**Question.** A long Al pad is bonded to a benzocyclobutene layer on a rigid base and has been cooled. I change one thing at a time: the layer thickness, the film thickness, the pad width, or the crystal direction across the pad. How do the tensile stress at the pad's centre and the shear stress at its edge respond?

## The reference pad

The pad has width $2L$ along $x$ and thickness $h$, and it is long along $y$. The layer has thickness $t$ and shear modulus $G$. My premises are:

- everything is linear elastic, and the bond is perfect;
- the film stress $\sigma(x)$ along $x$ is uniform through $h$;
- the layer carries shear alone, uniform through $t$;
- the strain along $y$ is fixed by the base, and the film's top face is free.

I take tension as positive and measure the film displacement $u(x)$ from the state in which the film follows the base completely. In that state the stress is $\sigma_0$, so

$$\sigma=\sigma_0+E'\frac{du}{dx},\qquad \tau=-\frac{G u}{t},\qquad h\frac{d\sigma}{dx}+\tau=0 .$$

Here $E'$ is the plane-strain film modulus and $\tau$ is the traction of the layer on the film along $+x$. Together these give $u''=u/\ell^2$ with $\ell=\sqrt{E'ht/G}$. With $u(0)=0$ by symmetry and $\sigma(\pm L)=0$ at the free edges,

$$\sigma(x)=\sigma_0\left[1-\frac{\cosh(x/\ell)}{\cosh(L/\ell)}\right],\qquad \tau(x)=\sigma_0\frac{h}{\ell}\,\frac{\sinh(x/\ell)}{\cosh(L/\ell)} .$$

With $a=L/\ell$, the two quantities I follow are

$$\sigma_c=\sigma(0)=\sigma_0\left(1-\frac{1}{\cosh a}\right),\qquad \tau_e=\tau(L)=\sigma_0\frac{h}{\ell}\tanh a .$$

For the film I take a single crystal with its (001) plane parallel to the base and $x$ along [100]. Setting the normal stress on the top face to zero gives

$$E'=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad \sigma_0=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)(\alpha_f-\alpha_b)\,\Delta T ,$$

where $\Delta T>0$ is the temperature drop from the stress-free state, and $\alpha_f$ and $\alpha_b$ are the expansion coefficients of film and base, held constant over the drop.

My inputs:

- Al, compiled values (Blaschke, room temperature): $C_{11}$ = 106.75 GPa, $C_{12}$ = 60.41 GPa, $C_{44}$ = 28.34 GPa.
- Al, compiled value (Kaye and Laby Online, 293 K): $\alpha_f$ = 23.1 ppm/K.
- Assumed parameters: $G$ = 1 GPa for the layer and $\alpha_b$ = 3 ppm/K for the base. The stresses below are therefore those of the model.
- Conditions: $h$ = 1 µm, $t$ = 5 µm, $L$ = 20 µm, $\Delta T$ = 40 K.

They give $E'$ = 72.6 GPa, $\sigma_0$ = 79.4 MPa, $\ell$ = 19.0 µm and $a$ = 1.05. The reference responses are $\sigma_c$ = 29.9 MPa and $\tau_e$ = 3.26 MPa.

## Reasoning before numbers

I want signs and bounds first, so I take logarithmic derivatives with respect to $a$:

$$S=\frac{d\ln\sigma_c}{d\ln a}=\frac{a\coth(a/2)}{\cosh a},\qquad Q=\frac{d\ln\tanh a}{d\ln a}=\frac{2a}{\sinh 2a} .$$

Both are positive. Since $\sinh y>y$ for $y>0$, $Q<1$. With $b=a/2$, the same inequality gives $b\coth b<\cosh b<\cosh 2b$, hence $S<2$.

Inserting $\ell\propto\sqrt{E'ht/G}$ gives the exponent of each response, with the other parameters held fixed:

| Parameter | Exponent of $\sigma_c$ | Exponent of $\tau_e$ |
|---|---|---|
| $t$ | $-S/2$ | $-(1+Q)/2$ |
| $h$ | $-S/2$ | $(1-Q)/2$ |
| $L$ | $S$ | $Q$ |
| $E'$ at fixed $\sigma_0$ | $-S/2$ | $-(1+Q)/2$ |

Integrating an exponent over $\ln 2$ bounds the effect of a doubling.

**A. Layer twice as thick.** A given edge displacement now makes half the shear strain, so the layer holds the film less firmly. Both stresses fall. The factor for $\sigma_c$ lies between $1/2$ and 1, and that for $\tau_e$ between $1/2$ and $1/\sqrt2$. Halving $G$ would do the same, because $G$ and $t$ enter through $G/t$ alone.

**B. Film twice as thick.** The length $\ell$ grows exactly as in A, so $\sigma_c$ falls by the same factor. The edge shear moves the other way: the thicker film pulls its edge further inward against an unchanged layer. The factor for $\tau_e$ lies between 1 and $\sqrt2$. Since $\tau_e$ contains $h/\ell$, its value in B must be twice its value in A.

**C. Pad twice as wide.** The layer has more length over which to load the film. Both stresses rise, $\sigma_c$ by a factor between 1 and 4 and $\tau_e$ by a factor between 1 and 2.

**D. Pad turned by 45° in the film plane.** Now $x$ lies along [110], with the film normal unchanged. The stiffness along $x$ becomes $(C_{11}+C_{12})/2+C_{44}$, and the modulus changes by

$$\Delta E'=C_{44}-\frac{C_{11}-C_{12}}{2} .$$

For the Al constants this is positive, 5.17 GPa. The mismatch strain is equal in all in-plane directions, and the sum of the two in-plane stiffness constants is unchanged by the turn, so $\sigma_0$ stays put. The stiffer direction therefore gives a *lower* centre stress: each unit of edge relaxation strain removes more stress from the same $\sigma_0$. The edge shear falls too. To first order the factors are

$$1-\frac{S}{2}\frac{\Delta E'}{E'}\quad\text{and}\quad 1-\frac{1+Q}{2}\frac{\Delta E'}{E'} .$$

With $S$ = 1.36 and $Q$ = 0.522 at the reference pad, I expect 0.952 for $\sigma_c$ and 0.946 for $\tau_e$.

## Calculation

I now put each changed parameter into the full expressions, returning to the reference pad before each change. The factors are relative to that pad.

| Change | $\ell$ (µm) | $\sigma_c$ (MPa) | Factor | $\tau_e$ (MPa) | Factor |
|---|---|---|---|---|---|
| Reference | 19.0 | 29.9 | 1 | 3.26 | 1 |
| A: $t\to2t$ | 26.9 | 17.8 | 0.595 | 1.86 | 0.570 |
| B: $h\to2h$ | 26.9 | 17.8 | 0.595 | 3.72 | 1.14 |
| C: $L\to2L$ | 19.0 | 60.3 | 2.02 | 4.05 | 1.24 |
| D: $x$ along [110] | 19.7 | 28.5 | 0.954 | 3.09 | 0.949 |

Every sign agrees with the reasoning, and the doublings stay inside their bounds. For D, the first-order factors agree with the full ones to within 1 percent.

Cases A and B are the pair I want to remember. They share one $\ell$ and one centre stress, yet the edge shear falls in A and rises in B. Force balance over half the pad explains the difference:

$$\int_0^L\tau\,dx=h\,\sigma_c .$$

At equal $\sigma_c$, the film in B carries twice the force per unit length of the film in A, and the layer must deliver it over the same half-width. A lower stress in the pad's centre therefore does not by itself imply a lower shear stress at its edge.

This contrast between A and B holds for other thickness factors too: the plot shows both stresses relative to the reference pad as either $t$ or $h$ is changed alone, with $L$ = 20 µm, $G$ = 1 GPa and $x$ along [100] held fixed. The centre stress follows one falling curve whichever thickness is changed, while the edge shear falls with a thicker layer and rises with a thicker film.

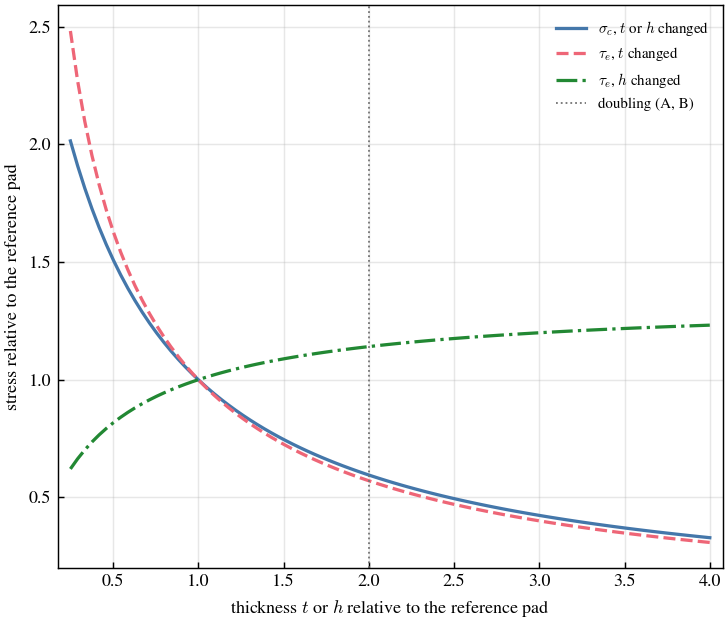

